Dear Clara,

The anisotropy of laser-induced fluorescence from a gas factorises: one number belongs to the absorbed line, one to the emitted line, and a third to the nuclear spin. I derive this twice, first by recoupling angular momenta and then by elementary operator algebra. The results are applied to a model metal atom in your sputtering plasma. Its two lines I call D1 and D2, labels borrowed from sodium.

\section*{Conventions and result}

A weak, linearly polarised beam excites the gas from a level $J_i$ to a level $J$, and the line $J\to J_f$ is detected. The unit vector $\mathbf e$ is the laser polarisation and $\mathbf d$ the analyser direction. You view at right angles to $\mathbf e$, so that $\mathbf d$ can be set parallel or perpendicular to it. The anisotropy $r$ and the degree of polarisation $p$ are
\begin{equation}
r=\frac{S_\parallel-S_\perp}{S_\parallel+2S_\perp},\qquad
p=\frac{S_\parallel-S_\perp}{S_\parallel+S_\perp}=\frac{3r}{2+r}.
\label{def}
\end{equation}
Let $K$ stand for the angular momentum of a lower level, either $J_i$ or $J_f$. Absorption and emission lines carry the same names: R for $K=J-1$, Q for $K=J$, P for $K=J+1$. Angular momenta are in units of $\hbar$. I write 3j symbols as $(a\,b\,c;\,\alpha\,\beta\,\gamma)$ and 6j symbols as $\{a\,b\,c;\,d\,e\,f\}$, upper row first.

Without nuclear spin, the result for $J\ge1$ is
\begin{equation}
r_0=\tfrac25\,c(J,J_i)\,c(J,J_f),\qquad
c(J,K)=(-1)^{J+K}\sqrt{\tfrac{15}{2}(2J+1)}\,\{1\,1\,2;\,J\,J\,K\}.
\label{main}
\end{equation}
For $J\to\infty$, $c\to1$ for Q and $c\to-\frac12$ for P and R. Hence
\begin{equation}
\begin{array}{lll}
\mbox{Q in, Q out:} & r_0\to 2/5, & p\to 1/2,\\
\mbox{P or R in, P or R out:} & r_0\to 1/10, & p\to 1/7,\\
\mbox{Q with P or R:} & r_0\to -1/5, & p\to -1/3.
\end{array}
\label{limits}
\end{equation}
With a nuclear spin $I$ whose hyperfine structure is unresolved by laser and detector, but precesses through many cycles within the lifetime, $r=G\,r_0$ with
\begin{equation}
G=\sum_F\frac{(2F+1)^2}{2I+1}\,\{J\,F\,I;\,F\,J\,2\}^2 .
\label{G}
\end{equation}

Both routes need the signal as a trace. Let $\mathbf D$ be the dipole operator in space-fixed axes, and let $\Pi_J$ and $\Pi_K$ project on the levels. To first order in the field, the amplitude for reaching $|JM\rangle$ from $|Km\rangle$ is proportional to $\langle JM|\mathbf e\cdot\mathbf D|Km\rangle$. The substates of the initial level are equally populated and contribute incoherently, so the excited density matrix is proportional to $W_{J_i}(\mathbf e)$, where
\begin{equation}
W_K(\mathbf e)=\Pi_J\,(\mathbf e\cdot\mathbf D)\,\Pi_K\,(\mathbf e\cdot\mathbf D)\,\Pi_J .
\label{W}
\end{equation}
Emission with polarisation $\mathbf d$, summed over the final substates, is measured by the same kind of operator:
\begin{equation}
S(\mathbf d)\propto\mathrm{tr}\,[\,W_{J_i}(\mathbf e)\,W_{J_f}(\mathbf d)\,].
\label{S}
\end{equation}
The vibronic and rotational wavefunctions of a molecule enter through one reduced matrix element per line. It multiplies $S_\parallel$ and $S_\perp$ alike and cancels in $r$.

\section*{First route: recoupling}

\textbf{Expansion of $W$.} Define tensor operators within the level $J$ by
\begin{equation}
\langle JM|T^k_q|JM'\rangle=(-1)^{J-M}\sqrt{2k+1}\;(J\,k\,J;\,{-M}\,q\,M').
\label{T}
\end{equation}
Orthogonality of the 3j symbols gives $\mathrm{tr}\,[T^{k\dagger}_qT^{k'}_{q'}]=\delta_{kk'}\delta_{qq'}$. Put the $z$ axis along $\mathbf e$. By the Wigner--Eckart theorem $W_K$ is diagonal, with elements $s\,(J\,1\,K;\,{-M}\,0\,M)^2$, where $s$ is the squared reduced matrix element. Its expansion coefficients are therefore
\begin{equation}
w_k=\mathrm{tr}\,[T^k_0W_K]=s\sqrt{2k+1}\sum_M(-1)^{J-M}(J\,k\,J;\,{-M}\,0\,M)\,(J\,1\,K;\,{-M}\,0\,M)^2 .
\label{wk}
\end{equation}
The sum is the defining contraction of a 6j symbol, three 3j symbols joined along the lines $J,J,K$, with the outer projections all zero. It gives
\begin{equation}
w_k=s\,(-1)^{J+K}\sqrt{2k+1}\;(1\,1\,k;\,0\,0\,0)\,\{1\,1\,k;\,J\,J\,K\}.
\label{wk2}
\end{equation}
The rank $k=1$ drops out because $(1\,1\,1;\,0\,0\,0)=0$. For the other two ranks insert
\begin{equation}
(1\,1\,0;\,0\,0\,0)=-\frac1{\sqrt3},\quad
(1\,1\,2;\,0\,0\,0)=\sqrt{\frac2{15}},\quad
\{1\,1\,0;\,J\,J\,K\}=\frac{(-1)^{1+J+K}}{\sqrt{3(2J+1)}}.
\end{equation}
Then $w_0=s/(3\sqrt{2J+1})$, which is positive as a population must be, and
\begin{equation}
\frac{w_2}{w_0}=(-1)^{J+K}\sqrt{6(2J+1)}\,\{1\,1\,2;\,J\,J\,K\}=\frac{2}{\sqrt5}\,c(J,K).
\label{ratio}
\end{equation}

\textbf{The signal.} The emission operator has the same expansion about the axis $\mathbf d$. If $\theta$ is the angle between $\mathbf e$ and $\mathbf d$, the overlap of the two operators $T^2_0$ is the rotation matrix element $d^2_{00}(\theta)=P_2(\cos\theta)$. Equation (\ref{S}) becomes
\begin{equation}
S(\theta)\propto1+\tfrac45\,c(J,J_i)\,c(J,J_f)\,P_2(\cos\theta).
\label{Stheta}
\end{equation}
A signal $1+aP_2$ has $S_\parallel=1+a$ and $S_\perp=1-a/2$, so (\ref{def}) gives $r=a/2$. This is (\ref{main}).

\textbf{High $J$.} Let $\nu=K-J$ stay fixed while $J$ grows. The Ponzano--Regge limit of a 6j symbol with three large entries in its lower row reads here
\begin{equation}
\{1\,1\,2;\,J\,J\,J{+}\nu\}\to\frac{(-1)^{2J}}{\sqrt{2J}}\,(1\,1\,2;\,{-\nu}\,\nu\,0).
\label{PR}
\end{equation}
The phase in (\ref{main}) is $(-1)^{2J+\nu}$, so $c\to(-1)^\nu\sqrt{15/2}\,(1\,1\,2;\,{-\nu}\,\nu\,0)$. The 3j symbol is $\sqrt{2/15}$ for $\nu=0$ and $1/\sqrt{30}$ for $\nu=\pm1$. Thus $c\to1$ for Q and $c\to-\frac12$ for P and R, and (\ref{limits}) follows.

\textbf{Nuclear spin.} Let the laser pulse be short compared with the hyperfine periods and the lifetime. The nuclear spin, initially unpolarised, is then a spectator during excitation, and the density matrix starts as $W_{J_i}\otimes1$. Afterwards the levels $F$ of the excited state evolve with different phases. In the coupled basis, the standard reduced element of an operator that acts on one of two coupled angular momenta gives
\begin{equation}
T^k_q\otimes1=\sum_{FF'}t_{FF'}\,T^k_q(F,F'),\qquad
t_{FF'}^2=(2F+1)(2F'+1)\,\{J\,F\,I;\,F'\,J\,k\}^2,
\label{t}
\end{equation}
where the $T^k_q(F,F')$ are normalised as before and connect $F'$ with $F$. For $k=2$ the overlap of the evolved operator with the detection operator, divided by its initial value $2I+1$, is
\begin{equation}
g(t)=\frac1{2I+1}\sum_{FF'}t_{FF'}^2\cos\omega_{FF'}t .
\label{gt}
\end{equation}
Orthogonality of the 6j symbols gives $g(0)=1$. For $k=0$ the operator is a multiple of unity and does not evolve. The total intensity is thus untouched, and $r_0$ is multiplied by $g$. If all photons are collected, $g(t)$ is averaged with the weight $e^{-t/\tau}/\tau$, where $\tau$ is the lifetime:
\begin{equation}
G_\tau=\frac1{2I+1}\sum_{FF'}\frac{t_{FF'}^2}{1+\omega_{FF'}^2\tau^2}.
\label{Gtau}
\end{equation}
When $|\omega_{FF'}|\tau\to\infty$ for every pair $F\ne F'$, the diagonal terms remain, and they are (\ref{G}).

\section*{Second route: polynomials in $\mathbf J$}

This route uses no 3j or 6j symbol.

\textbf{Form of $W$.} The operator $W_K(\mathbf e)$ is quadratic in a real vector $\mathbf e$. The symmetric tensor $e_ie_j$ contains ranks 0 and 2, and within a level $J$ every rank-2 operator is proportional to the one built from $\mathbf J$. With
\begin{equation}
q(\mathbf e)=3(\mathbf e\cdot\mathbf J)^2-\mathbf J^2
\end{equation}
it follows that $W_K(\mathbf e)\propto1+b_K\,q(\mathbf e)$. For $\mathbf e$ along $z$ this is an even quadratic in $M$, and three short arguments fix it.

Q line, $K=J$: a vector operator between levels of equal $J$ has matrix elements proportional to those of $\mathbf J$, so $W\propto M^2$.

R line, $K=J-1$: $D_z$ conserves $M$, and the lower level has no substate with $M=\pm J$. The quadratic vanishes there, so $W\propto J^2-M^2$.

P line, $K=J+1$: the squared element $|\langle JM|D_z|J{+}1\,M\rangle|^2$ is the one of the R case with $J$ replaced by $J+1$, so $W\propto(J+1)^2-M^2$.

The mean of $M^2$ over the level is $J(J+1)/3$. Scaling each $W$ to mean value 1 gives
\begin{equation}
b_Q=\frac1{J(J+1)},\qquad b_R=-\frac1{J(2J-1)},\qquad b_P=-\frac1{(J+1)(2J+3)} .
\label{b}
\end{equation}

\textbf{The signal.} The trace of $q(\mathbf e)$ is zero, so cross terms between 1 and $q$ vanish in (\ref{S}). The trace of $q(\mathbf e)q(\mathbf d)$ is a rotational invariant, bilinear in the traceless parts of $e_ie_j$ and $d_id_j$. It is therefore proportional to $\cos^2\theta-\frac13$, that is, to $P_2(\cos\theta)$. Its value at $\theta=0$ follows from the sums of $M^2$ and $M^4$:
\begin{equation}
N_J=\sum_M\,[3M^2-J(J+1)]^2=\tfrac15J(J+1)(2J-1)(2J+1)(2J+3).
\label{N}
\end{equation}
Thus $S(\theta)\propto1+b_ib_f\,N_J\,P_2(\cos\theta)/(2J+1)$, where $b_i$ and $b_f$ belong to the absorbed and emitted line. Half the coefficient of $P_2$ is
\begin{equation}
r_0=\tfrac1{10}\,b_i\,b_f\,J(J+1)(2J-1)(2J+3).
\label{rb}
\end{equation}
This is $\frac25c_ic_f$ with $c=\frac12b\sqrt{J(J+1)(2J-1)(2J+3)}$, the closed form of (\ref{main}). The six branch pairs are
\begin{equation}
\begin{array}{ll}
\mbox{QQ:}\ \ \displaystyle\frac{(2J-1)(2J+3)}{10J(J+1)}, &
\mbox{RP:}\ \ \displaystyle\frac1{10},\\[2ex]
\mbox{RR:}\ \ \displaystyle\frac{(J+1)(2J+3)}{10J(2J-1)}, &
\mbox{PP:}\ \ \displaystyle\frac{J(2J-1)}{10(J+1)(2J+3)},\\[2ex]
\mbox{QR:}\ \ \displaystyle-\frac{2J+3}{10J}, &
\mbox{QP:}\ \ \displaystyle-\frac{2J-1}{10(J+1)},
\end{array}
\label{six}
\end{equation}
in either order of absorption and emission. Letting $J\to\infty$ gives (\ref{limits}). The pair RP has $r_0=1/10$ for every $J\ge1$, which makes it a calibration line for your analyser when nuclear spin is absent. At $J=5$ the pairs RR, PP and QQ have $r_0=0.173$, $0.0577$ and $0.390$.

The plot below shows $r_0$ for the six branch pairs against $J$, without nuclear spin; the curves are drawn through continuous $J$, but only integer and half-integer values occur. RR falls and PP rises towards the constant value of RP, while QR and QP approach their common negative limit from opposite sides. QQ starts below RR at small $J$ and ends as the highest of the six.

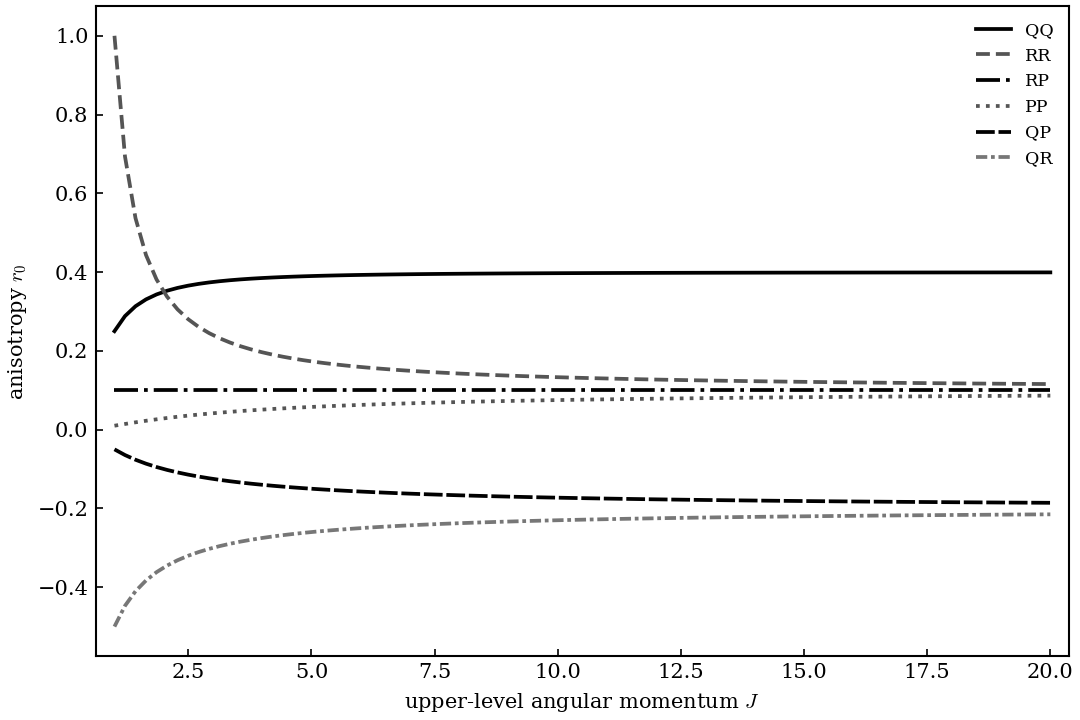

\textbf{Nuclear spin.} Take the limit of many precession cycles at once: coherences between different $F$ average to zero, and $q(\mathbf e)$ is replaced by $\sum_F\Pi_F\,q(\mathbf e)\,\Pi_F$. Each block is a rank-2 operator within a level $F$, hence proportional to the quadrupole of $\mathbf F=\mathbf J+\mathbf I$. Write
\begin{equation}
Q_{ij}(\mathbf J)=\tfrac32(J_iJ_j+J_jJ_i)-\delta_{ij}\mathbf J^2,\qquad
\Pi_F\,Q_{ij}(\mathbf J)\,\Pi_F=\kappa_F\,Q_{ij}(\mathbf F),
\end{equation}
with $Q_{ij}(\mathbf F)$ restricted to the level $F$. To find $\kappa_F$, multiply by $F_i$ from the left and $F_j$ from the right and sum. Let
\begin{equation}
y=\mathbf J\cdot\mathbf F=\tfrac12[F(F+1)+J(J+1)-I(I+1)].
\end{equation}
The first product is $\sum F_iJ_iJ_jF_j=y^2$. For the second, exchange $J_j$ and $J_i$:
\begin{equation}
\sum F_iJ_jJ_iF_j=y^2-i\sum\epsilon_{ijk}F_iJ_kF_j .
\end{equation}
Now move $J_k$ to the right with $[J_k,F_j]=i\sum_l\epsilon_{kjl}J_l$, and use $\mathbf F\times\mathbf F=i\mathbf F$:
\begin{equation}
\sum\epsilon_{ijk}F_iJ_kF_j=iy-2iy=-iy,\qquad
\sum F_iJ_jJ_iF_j=y^2-y .
\end{equation}
The left side therefore contracts to $3y^2-\frac32y-J(J+1)F(F+1)$. Setting $\mathbf J=\mathbf F$ in this expression gives the contraction of $Q_{ij}(\mathbf F)$, namely $\frac12F(F+1)(2F-1)(2F+3)$. For $F\ge1$ the ratio is
\begin{equation}
\kappa_F=\frac{6y^2-3y-2J(J+1)F(F+1)}{F(F+1)(2F-1)(2F+3)} ,
\label{kappa}
\end{equation}
while levels with $F=0$ or $\frac12$ carry no quadrupole. The trace with the detection operator is now a sum over $F$, with $N_F$ given by (\ref{N}) for $F$ in place of $J$. Relative to its value $(2I+1)N_J$ without precession it is
\begin{equation}
G=\frac1{(2I+1)N_J}\sum_{F\ge1}\kappa_F^2\,N_F .
\label{GB}
\end{equation}
This equals (\ref{G}) term by term: in both, the term of a level $F$ is the trace of the squared block $\Pi_Fq\Pi_F$ divided by $(2I+1)N_J$. If $J$ grows at fixed $I$, then $y/J^2\to1$ and $F/J\to1$, so $\kappa_F\to1$, $N_F/N_J\to1$ and $G\to1$. At high $J$ the nuclear spin leaves the molecular values (\ref{limits}) unchanged.

\section*{The D lines of a model atom}

The model atom has a lower level with angular momentum $\frac12$, and each line is excited and detected by itself. D1 has $J=\frac12$ and D2 has $J=\frac32$.

For D1 the operator $q$ vanishes, because $3M^2=J(J+1)$ in both substates. The fluorescence has $r=p=0$, whatever the nuclear spin.

D2 is an R line in both directions. The RR entry of (\ref{six}) at $J=\frac32$ gives $r_0=\frac12$ and $p=\frac35$, which is above the high-$J$ ceiling $r_0=\frac25$ of a QQ pair.

Now give the atom an assumed nuclear spin $I=1.5$. The upper level of D2 splits into $F=0,1,2,3$. The level $F=0$ carries no quadrupole, and for $F=2$ the numerator of (\ref{kappa}) is zero. The levels $F=1$ and $F=3$ contribute $0.0600$ and $0.210$ to $G$, so that
\begin{equation}
G=0.270,\qquad r=0.135,\qquad p=0.190.
\end{equation}

To see how far a finite splitting departs from this limit, assume a magnetic hyperfine constant $A=20$~MHz, with level energies $\frac12hA\,F(F+1)$ up to a common constant, and a lifetime $\tau=16$~ns. Then $\omega_{FF'}=\pi A[F(F+1)-F'(F'+1)]$. Rank 2 connects the pairs $(0,2)$, $(1,2)$, $(1,3)$ and $(2,3)$, of which $(1,2)$ is the slowest, with $|\omega|\tau=4.02$. Equation (\ref{Gtau}) gives $G_\tau=0.292$, hence $r=0.146$ and $p=0.204$. The unfinished precession leaves the polarisation above its limiting value.

\section*{What each route assumes}

Both routes rest on these premises:
\begin{itemize}
\item The excitation is linear in the laser intensity, and the initial level is unpolarised, with equal populations in all substates, hyperfine ones included.
\item Both transitions are electric-dipole, $\mathbf e$ and $\mathbf d$ are real, and one upper level $J$ and one final level $J_f$ contribute.
\item No collision or external field turns or mixes the substates before emission.
\item For the nuclear factor, the pulse is short compared with hyperfine periods and lifetime, the detector responds equally to all hyperfine components, and photons are collected over the whole decay.
\end{itemize}

The first route further assumes the Wigner--Eckart theorem, the contraction rule of the 6j symbol, the reduced-element formula for coupled angular momenta and, for high $J$, the Ponzano--Regge limit. It treats the hyperfine frequencies as parameters, so the case without precession, the partial case (\ref{Gtau}) and the limit (\ref{G}) come from one expression.

The second route further assumes that operators of equal rank within one level are proportional, which is the Wigner--Eckart theorem in operator form, together with the commutators of $\mathbf J$ and $\mathbf F$ and sums of powers of $M$. Its high-$J$ limits follow from rational functions. It takes the hyperfine coherences as averaged out from the start, so (\ref{GB}) requires that the levels $F$ connected by rank 2 be split by much more than $1/\tau$ in angular frequency.

Yours,\\
Henrik